\paragraph{What the bound assumes.}
Macrorealism assigns to a quantity $Q$ a definite value $Q_i\in[-1,1]$ at each of the times $t_1<\dots<t_n$, where $n\ge3$. Noninvasive measurability says that reading one value leaves the later ones unchanged. If the preparation is also independent of which readings will be made, all correlators $C_{ji}=\langle Q_jQ_i\rangle$ are averages over one joint distribution, and they obey the Leggett--Garg inequality
\begin{equation}\label{eq:lg}
K_n=\sum_{i=1}^{n-1}C_{i+1,i}-C_{n1}\le n-2 .
\end{equation}
The expression being averaged is linear in each $Q_i$, so it attains its maximum with every $Q_i=\pm1$. There it is a sum of $n$ terms $\pm1$ whose product is $-1$, so at least one term is $-1$, which proves the bound. For $n=3$ it reads $C_{21}+C_{32}-C_{31}\le1$. It carries over to a record $I(t)=Q(t)+\xi(t)$ if the noise $\xi$ is white, of zero mean and independent of $Q$, because such noise drops out of correlators at nonzero lag. We call $V_n=K_n-(n-2)$ the excess; a violation is $V_n>0$.

\paragraph{The model transmon.}
Keep the two lowest levels, set $Q=\sigma_z$, and take the Hamiltonian $\hbar\Omega\sigma_x/2$ in the frame rotating with a resonant drive, with $\Omega$ the angular Rabi frequency. The model has no energy relaxation and two Markovian dephasing channels. White noise on the drive amplitude dephases about the $x$ axis at a rate $\gamma$, and the monitor dephases about the $z$ axis at a rate $\Gamma$:
\begin{equation}\label{eq:master}
\dot\rho=-\frac{i\Omega}{2}[\sigma_x,\rho]+\frac{\gamma}{2}(\sigma_x\rho\sigma_x-\rho)+\frac{\Gamma}{2}(\sigma_z\rho\sigma_z-\rho).
\end{equation}
The Bloch components $y=\langle\sigma_y\rangle$ and $z=\langle\sigma_z\rangle$ form a closed system,
\begin{equation}\label{eq:bloch}
\dot y=-\Omega z-(\gamma+\Gamma)y,\qquad \dot z=\Omega y-\gamma z .
\end{equation}

\paragraph{Which correlator a weak monitor records.}
Let a reading of duration $b$ with outcome $I$ act through the Kraus operator
\begin{equation}\label{eq:kraus}
M_I=\left(\frac{\Gamma b}{\pi}\right)^{1/4}\exp\left[-\frac{\Gamma b}{2}(I-\sigma_z)^2\right].
\end{equation}
For either level the outcome has mean $\pm1$ and variance $1/(2\Gamma b)$. Integrating $M_I\rho M_I$ over $I$ multiplies the off-diagonal elements of $\rho$ by $e^{-\Gamma b}$, which gives the last term of \eqref{eq:master} in the continuous limit $b\to0$. Weighting with the outcome gives
\begin{equation}
\int I\,M_I\rho M_I\,dI=\tfrac12(\sigma_z\rho+\rho\sigma_z)=\tfrac12\left(\sigma_z+\langle\sigma_z\rangle\mathbf 1\right).
\end{equation}
A projective reading, weighted with its outcome $\pm1$, gives the same operator. The identity is stationary under \eqref{eq:master} and contributes nothing to a later mean of $\sigma_z$. Hence, for any state $\rho$, the correlator $C(\tau)$ at lag $\tau>0$ equals the solution $z(\tau)$ of \eqref{eq:bloch} that starts from $(y,z)=(0,1)$. From here on $y$ and $z$ denote this solution. A pair of projective readings with no monitor between them is the case $\Gamma=0$.

\paragraph{Three dimensionless groups.}
The correlator depends on $\tau$, $\Omega$, $\gamma$ and $\Gamma$, which involve the single dimension of time. It is therefore a function of
\begin{equation}
\theta=\Omega\tau,\qquad g=\gamma/\Omega,\qquad \mu=\Gamma/\Omega .
\end{equation}
With $w=\sqrt{1-\mu^2/4}$ the solution of \eqref{eq:bloch} is
\begin{equation}\label{eq:sol}
z=e^{-(g+\mu/2)\theta}\left(\cos w\theta+\frac{\mu}{2w}\sin w\theta\right),\qquad
y=-e^{-(g+\mu/2)\theta}\,\frac{\sin w\theta}{w}.
\end{equation}
For $\mu>2$ the functions become hyperbolic, and $\mu=2$ is the limit $w\to0$. The form $e^{-\gamma\tau}\cos\Omega\tau$ belongs to $\mu=0$. For equally spaced times,
\begin{equation}\label{eq:kn}
K_n=(n-1)\,z(\theta)-z\bigl((n-1)\theta\bigr).
\end{equation}
A star will mark the first maximum in $\theta$. Multiplying all three rates by one factor leaves $V_n^*$ unchanged and divides the spacing $\tau^*$ by that factor.

\paragraph{No damping.}
At $g=\mu=0$ we have $z=\cos\theta$, so
\begin{equation}
K_3=2\cos\theta-\cos2\theta=1+2\cos\theta\,(1-\cos\theta).
\end{equation}
The first window of violation is $0<\theta<\pi/2$, and the maximum is $3/2$ at $\theta=\pi/3$. For general $n$, the stationary points of \eqref{eq:kn} satisfy $\sin\theta=\sin(n-1)\theta$. One family has $(n-2)\theta$ equal to an even multiple of $\pi$ and gives $K_n=(n-2)\cos\theta$, within the bound. The other has $n\theta$ equal to an odd multiple of $\pi$ and gives $K_n=n\cos\theta$. The largest value is thus at $\theta^*=\pi/n$:
\begin{equation}
K_n^*=n\cos\frac{\pi}{n},\qquad V_n^*=2-\frac{\pi^2}{2n}+O(n^{-3}).
\end{equation}
As $n$ grows the excess tends to 2, while the ratio of $K_n^*$ to the bound tends to 1.

\paragraph{Which damping is critical.}
The propagator of \eqref{eq:bloch} is a linear combination of the unit matrix and the generator, so its off-diagonal entries are $y$ and $-y$. Composing two intervals $\theta_1$ and $\theta_2$ gives $z(\theta_1+\theta_2)=z_1z_2-y_1y_2$, where $z_k=z(\theta_k)$ and $y_k=y(\theta_k)$. Therefore
\begin{equation}\label{eq:race}
V_3=y_1y_2-(1-z_1)(1-z_2).
\end{equation}
At equal spacing there is a violation when $|y|>1-z$. The two sides start as
\begin{equation}\label{eq:short}
|y|=\theta-\left(g+\frac{\mu}{2}\right)\theta^2+O(\theta^3),\qquad
1-z=g\theta+\frac{1-g^2}{2}\theta^2+O(\theta^3).
\end{equation}
Their initial slopes are 1 and $g$, and the monitor changes neither. Inserting the second series into \eqref{eq:kn} gives
\begin{equation}
V_n=\tfrac12(n-1)(n-2)(1-g^2)\,\theta^2+O(\theta^3),
\end{equation}
so for $g<1$ every $K_n$ exceeds its bound at short enough spacing.

For $g\ge1$, the equations \eqref{eq:bloch} give, between zeros of $y$ and $z$,
\begin{equation}
\frac{d}{d\theta}\bigl(|y|+|z|\bigr)\le(1-g)|z|+(1-g-\mu)|y|\le0 .
\end{equation}
Then $|y|\le1-|z|\le1-z$, and \eqref{eq:race} is not positive for any pair of intervals. This says that $1-z$ is subadditive, and repeated use of subadditivity gives \eqref{eq:lg} for every $n$ and every choice of times. The critical damping is
\begin{equation}
\gamma_c=\Omega ,
\end{equation}
independent of $n$ and of $\Gamma$. No finite monitoring rate removes the violation when $\gamma<\Omega$.

Drive noise costs more of the violation than monitoring at the same rate, as the figure shows by plotting $V_3$ against the equal spacing $\theta$ for each channel acting alone, with the undamped curve for reference. The monitor ($g=0$) lowers the maximum and moves it to shorter spacing, but a clear violation remains at $\mu=1$. Drive noise ($\mu=0$) leaves only a small excess at $g=1/2$, and at $g=1$ the curve never rises above zero.

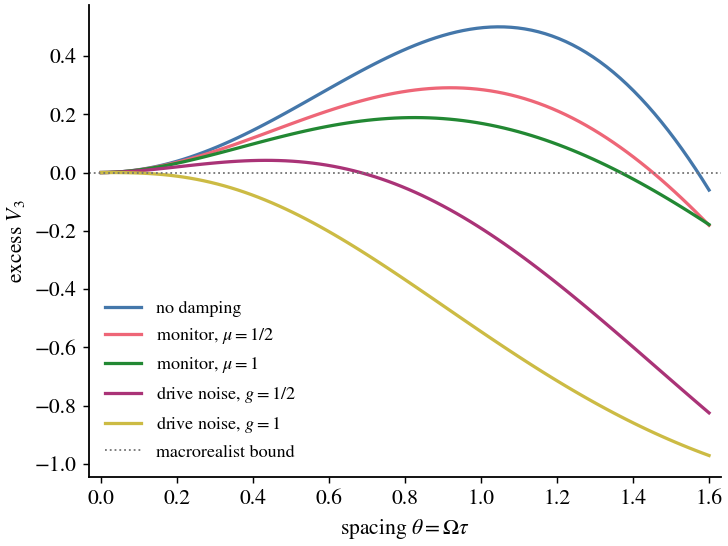

\paragraph{Just below the threshold.}
For equal spacing, \eqref{eq:race} and \eqref{eq:short} give
\begin{equation}
V_3=(1-g^2)\theta^2-(3g-g^3+\mu)\theta^3+O(\theta^4).
\end{equation}
Put $g=1-\epsilon$ with $\epsilon\ll1$ at fixed $\mu$. The leading terms are $2\epsilon\theta^2-(2+\mu)\theta^3$, whose maximum lies at a $\theta$ of order $\epsilon$:
\begin{equation}
\theta^*=\frac{4\epsilon}{3(2+\mu)}+O(\epsilon^2),\qquad
V_3^*=\frac{32\,\epsilon^3}{27(2+\mu)^2}+O(\epsilon^4).
\end{equation}
The best spacing vanishes linearly at the threshold, and the excess vanishes cubically.

\paragraph{Weak damping.}
To first order in $g$ and $\mu$, \eqref{eq:sol} is $z=\cos\theta-g\theta\cos\theta+(\mu/2)(\sin\theta-\theta\cos\theta)$. The undamped $K_n$ is stationary at $\pi/n$, so the shift of the maximum affects its height at second order. Evaluating the correction at $\theta=\pi/n$ gives
\begin{equation}
K_n^*\simeq n\cos\frac{\pi}{n}-2A_n\,g-\left(A_n-\frac{n-2}{2}\sin\frac{\pi}{n}\right)\mu,\qquad
A_n=\frac{(n-1)\pi}{n}\cos\frac{\pi}{n}.
\end{equation}
For three times this is
\begin{equation}\label{eq:weak}
V_3^*\simeq\frac12-\frac{2\pi}{3}\,g-\left(\frac{\pi}{3}-\frac{\sqrt3}{4}\right)\mu .
\end{equation}
Define the crossover out of this regime as the point where a first-order loss equals the undamped excess $1/2$. It lies at $g=3/(4\pi)$, or 0.239, for drive noise, and at $\mu=6/(4\pi-3\sqrt3)$, or 0.814, for monitoring. For large $n$ the first-order loss tends to $2\pi g+\pi\mu/2$. It stays bounded because the sequence spans about half a Rabi period, however many times it contains.

\paragraph{Monitoring of intermediate strength.}
Set $g=0$, so that $dz/d\theta=y$. The maximum of $K_3$ then satisfies $y(\theta)=y(2\theta)$, which by \eqref{eq:sol} becomes
\begin{equation}\label{eq:stat}
e^{\mu\theta^*/2}=2\cos w\theta^* .
\end{equation}
Solving this numerically shows that the excess has fallen to $1/4$, half its undamped value, when $\mu$ is 0.664. At $\mu=2$ the correlator stops oscillating. There $z=(1+\theta)e^{-\theta}$, and \eqref{eq:stat} gives $\theta^*=\ln2$ and $V_3^*=(2\ln2-1)/4$, which is 0.0966. Critical damping of the oscillation and critical damping of the violation are thus different conditions.

\paragraph{Strong monitoring.}
Keep $g=0$ and take $\mu>2$. The decay rates in units of $\Omega$ are $\lambda=\mu/2+\sqrt{\mu^2/4-1}$ and $1/\lambda$. With $r=\lambda^{-2}$ and $u=\lambda\theta$,
\begin{equation}\label{eq:over}
z=\frac{e^{-ru}-re^{-u}}{1-r},\qquad
V_n=\frac{r f_n(u)-f_n(ru)}{1-r},
\end{equation}
where $f_n(u)=n-2-(n-1)e^{-u}+e^{-(n-1)u}$ rises monotonically from 0 to $n-2$ and starts quadratically. In particular $f_3=(1-e^{-u})^2$, and \eqref{eq:stat} reads $e^{-u}+e^{-ru}=1$.

For $\mu\gg1$ this condition reduces to $e^{-u}\simeq ru$, and $r=\mu^{-2}+2\mu^{-4}+O(\mu^{-6})$. Hence $u^*\simeq L$, where $L$ is the Lambert function of $\mu^2$, defined by $Le^L=\mu^2$. Expanding \eqref{eq:over} at this point gives $V_3^*\simeq r[1-r(L^2+2L-1)]$, that is,
\begin{equation}\label{eq:strong}
\tau^*\simeq\frac{L}{\Gamma},\qquad
V_3^*\simeq\frac{1}{\mu^2}\left[1-\frac{(L+3)(L-1)}{\mu^2}\right].
\end{equation}
The leading term $\mu^{-2}$ meets the undamped value $1/2$ at $\mu=\sqrt2$.

The window of violation closes where $\sqrt r\,(1-e^{-u})=1-e^{-ru}$. The root has $u\simeq\lambda$, so $e^{-u}$ is exponentially small, and dropping it gives
\begin{equation}
\theta_0\simeq-\lambda\ln\left(1-\frac1\lambda\right)=1+\frac{1}{2\mu}+O(\mu^{-2}).
\end{equation}
Three time scales have now separated. The excess builds up over $1/\Gamma$, it ends near $1/\Omega$, and the correlator decays over the Zeno time $\lambda/\Omega\simeq\Gamma/\Omega^2$. Restoring $g$ multiplies $z$ by $e^{-g\theta}$, so the slow decay rate becomes approximately $\gamma+\Omega^2/\Gamma$. For $g\ll1$ its two parts cross at $\Gamma\simeq\Omega^2/\gamma$.

\paragraph{Many times.}
Hold the total angle $\Theta=(n-1)\theta$ fixed and let $n$ grow at fixed $g$ and $\mu$. The series \eqref{eq:short} applies to each short interval, so
\begin{equation}\label{eq:many}
V_n=1-z(\Theta)-g\Theta-\frac{(1-g^2)\Theta^2}{2(n-1)}+O(n^{-2}).
\end{equation}
For $g=0$ the limit is $1-z(\Theta)$. If $\mu<2$ it peaks at $\Theta=\pi/w$ with the value $1+e^{-\pi\mu/(2w)}$, and if $\mu\ge2$ it rises towards 1 as $\Theta$ grows. At fixed $n$, however, \eqref{eq:over} gives $V_n\le(n-2)r/(1-r)$, which behaves as $(n-2)/\mu^2$ at large $\mu$. For the largest excess, the limits $n\to\infty$ and $\mu\to\infty$ therefore do not commute. An excess of order one under strong monitoring requires $n$ to be at least of order $\mu^2$.

\paragraph{The price of a weak monitor.}
Let added detector noise raise the variance of a reading to $1/(2\eta\Gamma b)$, which defines the efficiency $\eta\le1$. Take $b$ short compared with $1/\Omega$, $1/\Gamma$ and $1/\gamma$. A record of length $T\gg\tau$ supplies $T/b$ products for each lag, and the noise--noise products of distinct pairs of readings are uncorrelated. Their contribution to the variance of the estimate of $2C(\tau)-C(2\tau)$ is $(2^2+1)(b/T)(2\eta\Gamma b)^{-2}$. This contribution equals $(V_3^*)^2$ at the record length
\begin{equation}\label{eq:time}
T_0=\frac{5}{4\eta^2\Gamma^2b\,(V_3^*)^2}.
\end{equation}
At $g=0$ and fixed $\Omega$, $b$ and $\eta$, it scales as $\Gamma^{-2}$ for weak monitoring and as $\Gamma^2$ for strong monitoring. Between these regimes $T_0$ has a minimum where $\mu V_3^*$ peaks; by \eqref{eq:stat} this happens when $\mu$ is 1.51.

\paragraph{Numbers for the model transmon.}
Assume a Rabi frequency $\Omega/2\pi$ of 2 MHz, a drive-noise rate $\gamma/2\pi$ of 0.02 MHz, an efficiency of 0.4, readings lasting 1 ns, and the four monitoring rates in the table. All results below are those of this model. Without damping the best spacing would be 83.3 ns. The violation would disappear if $1/\gamma$ were shortened to 79.6 ns, whereas the assumed rate corresponds to a $g$ of 0.0100. Maximising \eqref{eq:kn} numerically with the full solution \eqref{eq:sol}, and using \eqref{eq:time}, gives:

\begin{center}
\begin{tabular}{ccccc}
$\Gamma/2\pi$ (MHz) & $\mu$ & $\tau^*$ (ns) & $V_3^*$ & $T_0$ (ms)\\
\hline
0.02 & 0.0100 & 82.1 & 0.474 & 2205\\
0.2 & 0.100 & 80.0 & 0.426 & 27.3\\
2 & 1 & 64.6 & 0.182 & 1.50\\
20 & 10 & 26.0 & 0.00823 & 7.30
\end{tabular}
\end{center}

The weak-damping formula \eqref{eq:weak} gives 0.473 and 0.418 for the first two rows. The strong-monitoring formula \eqref{eq:strong}, which omits drive noise, gives 0.00848 for the last. The correlator stops oscillating when $\Gamma/2\pi$ reaches 4 MHz, and the Zeno rate falls to $\gamma$ near 200 MHz. At the monitoring rate of the second row, more times raise the largest excess to 0.711 for $n=4$, to 1.33 for $n=10$, and to 1.80 in the limit \eqref{eq:many}. Among the four rows, the weakest monitor gives the largest excess, while the monitor with $\Gamma=\Omega$ gives the shortest $T_0$.